ORTHOGONALITY AND COMPLETENESS OF CLEBSCH–GORDAN AND 3j COEFFICIENTS

1. Conventions and statement

Angular momenta are in units of ħ. Their components are Hermitian, with Ĵ± = Ĵx ± iĴy, [Ĵz, Ĵ±] = ±Ĵ± and [Ĵ₊, Ĵ₋] = 2Ĵz. A multiplet j is a set of 2j+1 vectors, m = −j, …, j, with

  Ĵz|j m⟩ = m|j m⟩,
  Ĵ₊|j m⟩ = a(j,m)|j, m+1⟩,
  Ĵ₋|j m⟩ = a(j,m−1)|j, m−1⟩,   a(j,m) = √[(j−m)(j+m+1)].   (1)

Two commuting angular momenta with fixed j₁, j₂ act on a space V with orthonormal basis |m₁ m₂⟩ = |j₁ m₁⟩|j₂ m₂⟩. Coupled states |J M⟩ obey (1) for Ĵ = Ĵ₁ + Ĵ₂, and the top state |J J⟩ has unit norm. The Clebsch–Gordan coefficient is

  C(m₁ m₂|J M) = ⟨j₁ m₁ j₂ m₂|J M⟩.

It vanishes unless m₁ + m₂ = M. The triangle range is T = {|j₁−j₂|, |j₁−j₂|+1, …, j₁+j₂}. For J outside T we set C = 0.

Phases. For J in T write |J J⟩ = Σ c(m₁)|m₁, J−m₁⟩, with J−j₂ ≤ m₁ ≤ j₁. The condition Ĵ₊|J J⟩ = 0 reads

  a(j₁,m₁−1) c(m₁−1) + a(j₂,J−m₁) c(m₁) = 0,   J−j₂ < m₁ ≤ j₁.

Both factors a are real and nonzero, so each c(m₁) is a real multiple of c(j₁). The Condon–Shortley choice c(j₁) > 0 makes them real. Lowering with (1) then makes every C real.

To be shown: V holds one multiplet for each J in T, and for J, J′ in T, |M| ≤ J, |M′| ≤ J′,

  Σ(m₁,m₂) C(m₁ m₂|J M) C(m₁ m₂|J′ M′) = δ(J,J′) δ(M,M′),   (2)

  Σ(J,M) C(m₁ m₂|J M) C(m₁′ m₂′|J M) = δ(m₁,m₁′) δ(m₂,m₂′).   (3)

Equation (2) is orthogonality, (3) is completeness.

2. Route A: ladder operators and a count of states

A1. Let V(M) be the span of the product states with m₁ + m₂ = M, and n(M) its dimension. Counting pairs for M ≥ 0, with j₁+j₂−M an integer:

  n(M) = 0 for M > j₁+j₂,
  n(M) = j₁+j₂−M+1 for |j₁−j₂| ≤ M ≤ j₁+j₂,
  n(M) = 2 min(j₁,j₂)+1 for M ≤ |j₁−j₂|.

A2. For M ≥ 0, Ĵ₊ maps V(M) onto V(M+1). Proof: a vector w in V(M+1) orthogonal to the image has Ĵ₋w = 0. The commutator gives

  ‖Ĵ₋w‖² = ‖Ĵ₊w‖² + 2(M+1)‖w‖²,

so w = 0. The kernel of Ĵ₊ in V(M) therefore has dimension n(M) − n(M+1). This is 1 for M in T and 0 for the other M ≥ 0. Each J in T has one top state, up to a phase.

A3. From Ĵ² = Ĵ₋Ĵ₊ + Ĵz(Ĵz+1), the top state has Ĵ² = J(J+1). For M > −J define |J, M−1⟩ = Ĵ₋|J M⟩/a(J,M−1). Since Ĵ² commutes with Ĵ₋, all these states share that eigenvalue. From Ĵ₊Ĵ₋ = Ĵ² − Ĵz(Ĵz−1),

  Ĵ₊Ĵ₋|J M⟩ = [J(J+1) − M(M−1)]|J M⟩ = a(J,M−1)²|J M⟩.

This gives the raising relation in (1). Its scalar product with |J M⟩ shows that each lowering step keeps the norm 1, and that Ĵ₋|J, −J⟩ = 0.

A4. Ĵ² and Ĵz are Hermitian, so

  [J(J+1) − J′(J′+1)] ⟨J M|J′ M′⟩ = 0,   (M − M′) ⟨J M|J′ M′⟩ = 0.

With A3, ⟨J M|J′ M′⟩ = δ(J,J′) δ(M,M′). Expansion in the product basis, with real C, gives (2).

A5. Because 2J+1 = (J+1)² − J², the number of coupled states is a telescoping sum:

  Σ(J in T) (2J+1) = (j₁+j₂+1)² − (j₁−j₂)² = (2j₁+1)(2j₂+1) = dim V.

So C, with rows (m₁,m₂) and columns (J,M), is a square matrix. Equation (2) says CᵀC = 1. A left inverse of a square matrix is also a right inverse, so CCᵀ = 1. This is (3).

3. Route B: integration over the rotation group

B1. Label an element g of SU(2) by a unit axis n and an angle 0 ≤ θ ≤ 2π. The normalised invariant measure is

  dg = (1/π) sin²(θ/2) dθ dΩ/(4π),

with dΩ the solid angle of n. On V, g acts as U(g) = exp(−iθ n·Ĵ). On an orthonormal multiplet J = 0, 1/2, 1, … it acts by the matrix Dᴶ(g). The Dᴶ are unitary, irreducible and inequivalent, so Schur's orthogonality theorem applies:

  ∫ Dᴸ_RS(g)* Dᴶ_MN(g) dg = δ(L,J) δ(R,M) δ(S,N)/(2J+1).   (4)

Define operators on V:

  Pᴶ_MN = (2J+1) ∫ Dᴶ_MN(g)* U(g) dg.

B2. Multiply by U(h) and substitute g → h⁻¹g. Invariance of dg and unitarity of Dᴶ give

  U(h) Pᴶ_MN = Σ(K) Dᴶ_KM(h) Pᴶ_KN.   (5)

Multiply (5) by (2L+1) Dᴸ_RS(h)*, integrate over h and use (4). For the adjoint, substitute g → g⁻¹ in the definition. The results are

  Pᴸ_RS Pᴶ_MN = δ(L,J) δ(S,M) Pᴶ_RN,   (Pᴶ_MN)† = Pᴶ_NM.   (6)

Each Pᴶ_MM is thus an orthogonal projector, whose rank is its trace.

B3. The character is χ(J,θ) = tr Dᴶ = sin[(2J+1)θ/2]/sin(θ/2). It obeys

  2 sin²(θ/2) χ(J,θ) = cos Jθ − cos (J+1)θ.

Summed over T, the right side telescopes to

  cos (j₁−j₂)θ − cos (j₁+j₂+1)θ = 2 sin[(2j₁+1)θ/2] sin[(2j₂+1)θ/2].

U is the tensor product of the matrices for j₁ and j₂. Hence

  tr U = χ(j₁,θ) χ(j₂,θ) = Σ(L in T) χ(L,θ).

Insert this in the trace of Pᴶ_MM and use (4). The rank is 1 for J in T and 0 otherwise.

B4. For J in T take a unit vector u(J) in the range of Pᴶ_JJ and put |J M⟩ = Pᴶ_MJ u(J). By (5) these vectors transform with Dᴶ, and differentiation at θ = 0 gives (1). Conversely, by (4) the top state of any multiplet J in V is left unchanged by Pᴶ_JJ. So J lies in T and that state is a multiple of u(J). With the phase of Section 1, the |J M⟩ are the coupled states. By (6),

  ⟨L R|J M⟩ = ⟨u(L)| Pᴸ_LR Pᴶ_MJ |u(J)⟩ = δ(L,J) δ(R,M).

This is (2). Also

  Pᴶ_MM = Pᴶ_MJ Pᴶ_JJ Pᴶ_JM = |J M⟩⟨J M|.   (7)

B5. Let F(θ) = ∫ exp(−iθ n·Ĵ) dΩ/(4π). For every n the eigenvalues of n·Ĵ are the numbers m₁+m₂, integers or half-integers. So F is a trigonometric polynomial in θ/2 with operator coefficients. The substitution n → −n shows that it is even. Therefore

  sin(θ/2) F(θ) = Σ(k ≥ 1) b(k) sin(kθ/2)   (8)

is a finite sine series. Orthogonality of the sines on 0 ≤ θ ≤ 2π gives

  b(k) = (1/π) ∫ sin(kθ/2) sin(θ/2) F(θ) dθ.

For k = 2J+1, comparison with the measure in B1 shows

  Σ(M) Pᴶ_MM = (2J+1) ∫ χ(J,θ) U(g) dg = k b(k).

Divide (8) by sin(θ/2) and let θ → 0. Since F(0) = 1, we get Σ k b(k) = 1. The terms with J outside T vanish by B3. With (7),

  Σ(J in T, M) |J M⟩⟨J M| = 1.

Its matrix elements between product states are (3).

4. The two routes on one case

Take j₁ = 1/2, j₂ = 1 and the product state |−1/2, 1⟩.

Route A. Lowering |1/2, 1⟩ gives the state J = 3/2, M = 1/2 as (|−1/2, 1⟩ + √2 |1/2, 0⟩)/√3. So C² = 1/3 for J = 3/2, and the orthogonal state has C² = 2/3 for J = 1/2.

Route B. With z = cos(θ/2) − i n_z sin(θ/2), the diagonal element of U is z* for j₁ times z² for j₂. Its axis average is cos(θ/2)[1 − (2/3) sin²(θ/2)]. The series (8) becomes (1/3) sin θ + (1/12) sin 2θ. So k b(k) is 2/3 for k = 2 and 1/3 for k = 4. These are the same weights, and they add to 1.

The diagonal element of F(θ) in the state |−1/2, 1⟩, for j₁ = 1/2 and j₂ = 1, is plotted against θ together with its two terms b(k) sin(kθ/2)/sin(θ/2). As θ → 0 the terms k = 2 and k = 4 reach 2/3 and 1/3, the values of C² from Route A, marked by horizontal lines. Their sum reaches 1 there, which is the completeness relation (3) for this state.

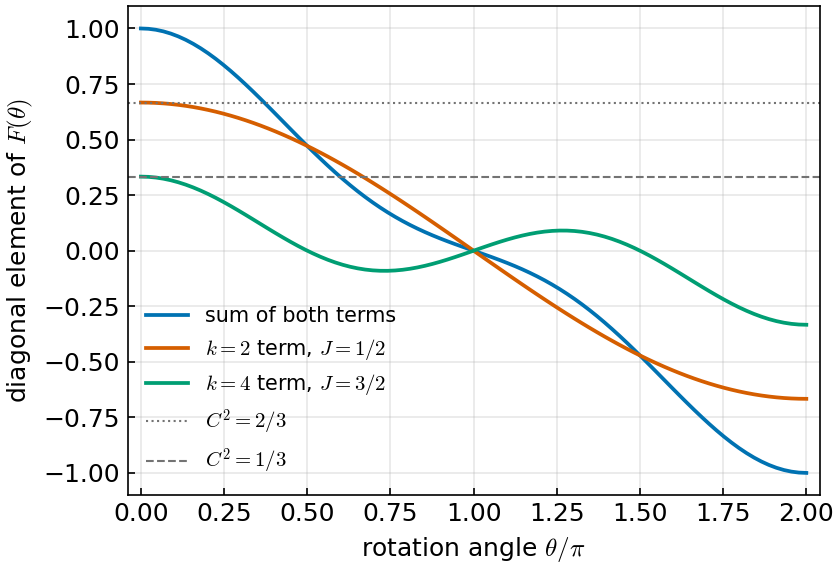

5. The 3j form

Write the 3j symbol on one line, upper row first:

  (j₁ j₂ j₃; m₁ m₂ m₃) = (−1)^(j₁−j₂−m₃) C(m₁ m₂|j₃, −m₃)/√(2j₃+1).

The exponent is an integer, so the phase squares to 1. Put J = j₃ and M = −m₃ in (2). For j₃, j₃′ in T, |m₃| ≤ j₃ and |m₃′| ≤ j₃′,

  Σ(m₁,m₂) (j₁ j₂ j₃; m₁ m₂ m₃)(j₁ j₂ j₃′; m₁ m₂ m₃′) = δ(j₃,j₃′) δ(m₃,m₃′)/(2j₃+1).   (9)

The same substitution in (3) gives

  Σ(j₃,m₃) (2j₃+1)(j₁ j₂ j₃; m₁ m₂ m₃)(j₁ j₂ j₃; m₁′ m₂′ m₃) = δ(m₁,m₁′) δ(m₂,m₂′).   (10)

Sum the diagonal case of (9) over the 2j₃+1 values of m₃:

  Σ(m₁,m₂,m₃) (j₁ j₂ j₃; m₁ m₂ m₃)² = 1.   (11)

For j₃ outside T the sums (9) and (11) are zero.

6. What each route assumes

Both routes: two commuting angular momenta with fixed finite j₁, j₂, the relations (1), and an orthonormal product basis. The phase convention makes C real. With complex phases, one factor in (2) and in (3) is conjugated.

Route A: the commutators, Hermiticity and finite-dimensional linear algebra. Orthogonality comes from distinct eigenvalues of Ĵ² and Ĵz. Completeness comes from counting states. No finite rotation enters.

Route B: the unitary action of SU(2), its invariant measure, Schur's theorem (4) and the orthogonality of sines. Orthogonality comes from the product rule (6). Completeness comes from the series (8) at the identity. Neither Ĵ² nor the count of states enters.

7. Equal decay rates of the sublevels of 4p ²P3/2

Model: a free emitter with an upper level 4p ²P3/2. Premises: no nuclear spin, no external field, no collisions, and electric dipole emission into free space by the golden rule. Assume three lower levels of opposite parity, with j = 1/2, 3/2 and 5/2. Without a field, each channel j has one frequency ω for all its sublevels.

For the spherical components d(q) of the dipole operator, the Wigner–Eckart theorem reads

  ⟨j m′|d(q)|3/2, m⟩ = (−1)^(j−m′) (j 1 3/2; −m′ q m) ⟨j‖d‖3/2⟩,

with m′ = m + q. The rate of one component is

  A(j,m,q) = ω³ |⟨j‖d‖3/2⟩|² (j 1 3/2; −m′ q m)²/(3πε₀ħc³).   (12)

Sum over m′ and q with (9), where 2j₃+1 = 4:

  Γ(j) = ω³ |⟨j‖d‖3/2⟩|²/(12πε₀ħc³).   (13)

This is independent of m, and so is the total rate Γ = Σ(j) Γ(j). The factor δ(m₃,m₃′) in (9) removes the cross terms for a superposition of sublevels, which therefore decays at the same rate.

The shares A/Γ(j) = 4 (j 1 3/2; −m′ q m)² depend on m, while their sum is 1. For the sublevels with m > 0:

  j     m     q = −1   q = 0    q = +1   sum
  1/2   3/2   1.000    0        0        1.000
  1/2   1/2   0.333    0.667    0        1.000
  3/2   3/2   0.400    0.600    0        1.000
  3/2   1/2   0.533    0.067    0.400    1.000
  5/2   3/2   0.067    0.267    0.667    1.000
  5/2   1/2   0.200    0.400    0.400    1.000

For j = 1/2, 3/2, 5/2, assume wavelengths 2πc/ω of 400, 800 and 900 nm. Assume reduced matrix elements of 4, 1 and 3 times ea₀, with e the elementary charge and a₀ the Bohr radius. Equation (13) gives

  Γ(1/2) = 1.27 × 10⁸ s⁻¹,   Γ(3/2) = 9.89 × 10⁵ s⁻¹,   Γ(5/2) = 6.25 × 10⁶ s⁻¹.

Each of the four sublevels of the model decays at Γ = 1.34 × 10⁸ s⁻¹, with lifetime 1/Γ = 7.47 ns.